# Localisation threshold of the positive oxygen vacancy

## Two sites, one electron, one distortion

We model a positive oxygen vacancy in silica as two equivalent silicon atoms whose dangling bonds, $|L\rangle$ and $|R\rangle$, share one electron. This is the electron left when a neutral vacancy with two bonding electrons captures a hole. The premises are:

- The two orbitals are orthonormal and coupled by a hopping energy $t>0$.
- The surrounding network fixes the Si–Si distance $d$.
- One distortion $Q$, of stiffness $k>0$, changes sign when the two atoms are exchanged. It shifts the site energies by $\pm GQ$, with $G>0$.
- $Q$ is a classical, static coordinate, and the electron occupies the lower level at each $Q$.

With Pauli matrices in the basis $(|L\rangle,|R\rangle)$, the Hamiltonian is

$$H=-t\sigma_x+GQ\sigma_z+\tfrac12kQ^2 .$$

The site polarisation is $P=\langle\sigma_z\rangle$, so the electron and its spin have weights $(1+P)/2$ on the left atom and $(1-P)/2$ on the right. We call a centre *shared-spin* if $P=0$ at equilibrium, and *$E'_\gamma$-like* if the spin favours one atom.

## Solution in closed form

The electronic part $h=-t\sigma_x+GQ\sigma_z$ is traceless. Because $\sigma_x$ and $\sigma_z$ anticommute, $h^2$ is $W^2$ times the unit matrix, where

$$W=\sqrt{t^2+G^2Q^2}.$$

The levels are therefore $\pm W$, and the projector on the lower one is $(1-h/W)/2$. The total energy and polarisation follow:

$$E(Q)=\tfrac12kQ^2-W,\qquad P(Q)=-\frac{GQ}{W}.$$

The minus sign means that the electron moves towards the site whose energy is lowered. Differentiation gives

$$E'(Q)=Q\left(k-\frac{G^2}{W}\right),\qquad E''(Q)=k-\frac{G^2t^2}{W^3}.$$

Define the coupling energy $\Lambda=G^2/k$. At $Q=0$ we have $W=t$, so the symmetric state has curvature

$$E''(0)=k\left(1-\frac{\Lambda}{t}\right).$$

**For $\Lambda\le t$**, the bracket in $E'(Q)$ is positive at every $Q\ne0$. The single minimum lies at $Q=0$, and the centre is shared-spin.

**For $\Lambda>t$**, the symmetric state is a maximum. The bracket vanishes where $W=\Lambda$, at $Q=\pm Q_0$. There the polarisation is $\mp P_0$, with

$$\boxed{P_0=\sqrt{1-\left(\frac{tk}{G^2}\right)^2},\qquad Q_0=\frac{G}{k}P_0\qquad\text{for }\frac{G^2}{k}>t.}$$

The curvature at these points is $kP_0^2>0$. They are two mirror-image minima, each an $E'_\gamma$-like centre.

Their energy is $E(Q_0)=-\Lambda/2-t^2/(2\Lambda)$. Since $E(0)=-t$, the barrier between them along $Q$ is

$$E_b=E(0)-E(Q_0)=\frac{(\Lambda-t)^2}{2\Lambda}.$$

Both $P_0$ and $E_b$ go continuously to zero at the threshold. In the opposite limit, $t\to0$, the electron sits on one atom and $E_b\to\Lambda/2$.

## A vacancy in densified silica

We represent densification as a shortening of $d$ at constant $G$ and $k$, with an assumed hopping law

$$t(d)=t_0\,e^{-(d-d_0)/\ell}.$$

Setting $t=\Lambda$ gives the critical distance

$$d_c=d_0-\ell\ln\frac{\Lambda}{t_0}.$$

Since $t/\Lambda=e^{-(d-d_c)/\ell}$, the polarisation for $d>d_c$ is

$$P_0=\sqrt{1-e^{-2(d-d_c)/\ell}},$$

which starts as $\sqrt{2(d-d_c)/\ell}$ just above $d_c$.

All five parameters are assumed, so the numbers below belong to the model and are not properties of real silica. Take $G$ = 4 eV/Å, $k$ = 10 eV/Å², $t_0$ = 1.0 eV, $d_0$ = 3.0 Å and $\ell$ = 0.8 Å. Then $\Lambda$ = 1.60 eV and $d_c$ = 2.62 Å, a shortening of 12.5% from $d_0$.

| $d$ (Å) | $t$ (eV) | $Q_0$ (Å) | $P_0$ | Larger spin weight | $E_b$ (meV) |
|---|---|---|---|---|---|
| 3.00 | 1.00 | 0.312 | 0.781 | 0.890 | 112 |
| 2.80 | 1.28 | 0.239 | 0.597 | 0.798 | 31.2 |
| 2.70 | 1.45 | 0.166 | 0.416 | 0.708 | 6.57 |
| 2.50 | 1.87 | 0 | 0 | 1/2 | no barrier |

The first three vacancies are $E'_\gamma$-like. In the fourth, hopping exceeds $\Lambda$ and the spin is shared.

The barrier equals the thermal energy $k_BT$ when $t=\Lambda-\sqrt{2\Lambda k_BT}$, provided $k_BT<\Lambda/2$. At 300 K this happens at $d$ = 2.78 Å, where $P_0$ = 0.572. Between $d_c$ and this distance the model has two polarised minima separated by less than $k_BT$.

How quickly does the spin localise once $d$ exceeds $d_c$? The plot shows $P_0$ against $d$ for $\Lambda$ = 1.60 eV, $t_0$ = 1.0 eV, $d_0$ = 3.0 Å and $\ell$ = 0.8 Å: it is zero up to $d_c$ = 2.62 Å, rises with a vertical tangent and then falls increasingly below the onset form $\sqrt{2(d-d_c)/\ell}$. At the second marked distance, where the barrier only just equals $k_BT$ at 300 K, the polarisation is already 0.572, compared with 0.781 at $d_0$.

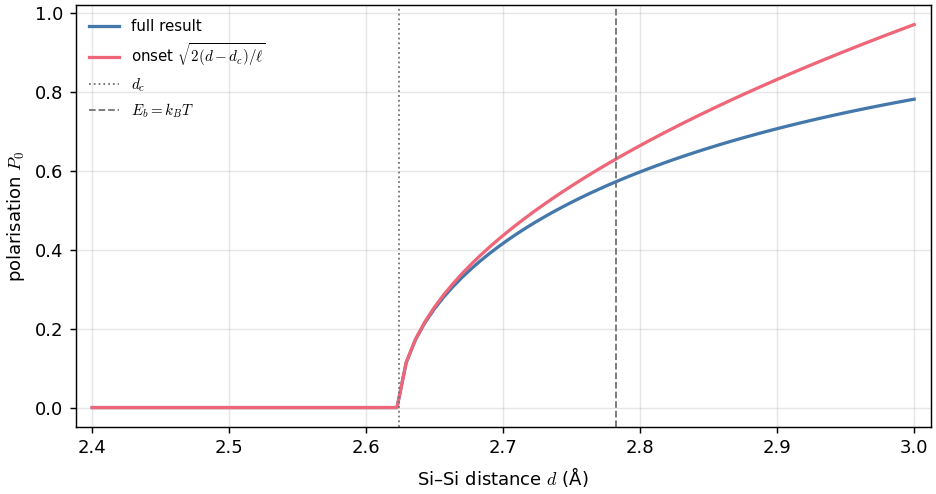

## Comparison with the general criterion

Now allow any number of electronic levels, with $H=H_0+QV+\tfrac12kQ^2$. Let exchange of the two atoms leave $H_0$ unchanged and reverse the sign of $V$. Let $H_0$ have eigenstates $|n\rangle$ with energies $\varepsilon_n$ and a non-degenerate ground state $|0\rangle$.

Symmetry makes $\langle0|V|0\rangle$ vanish, and second-order perturbation theory gives the curvature

$$E''(0)=k-2\sum_{n\ne0}\frac{|\langle n|V|0\rangle|^2}{\varepsilon_n-\varepsilon_0}.$$

The symmetric state is unstable when the subtracted term exceeds $k$. This is the pseudo-Jahn–Teller criterion.

In the two-site model the sum has one term. The bonding and antibonding states $(|L\rangle\pm|R\rangle)/\sqrt2$ lie $2t$ apart, and $V=G\sigma_z$ connects them with matrix element $G$. Hence $E''(0)=k-2G^2/(2t)=k-G^2/t$, as the closed solution gave.

Every further excited level adds a non-negative term to the sum. With $G$ and $2t$ read as the matrix element and the gap to one excited state, $G^2/k>t$ thus remains sufficient for instability in the general case. With two levels it is also necessary, and the polarisation beyond the threshold is $\sqrt{1-(tk/G^2)^2}$.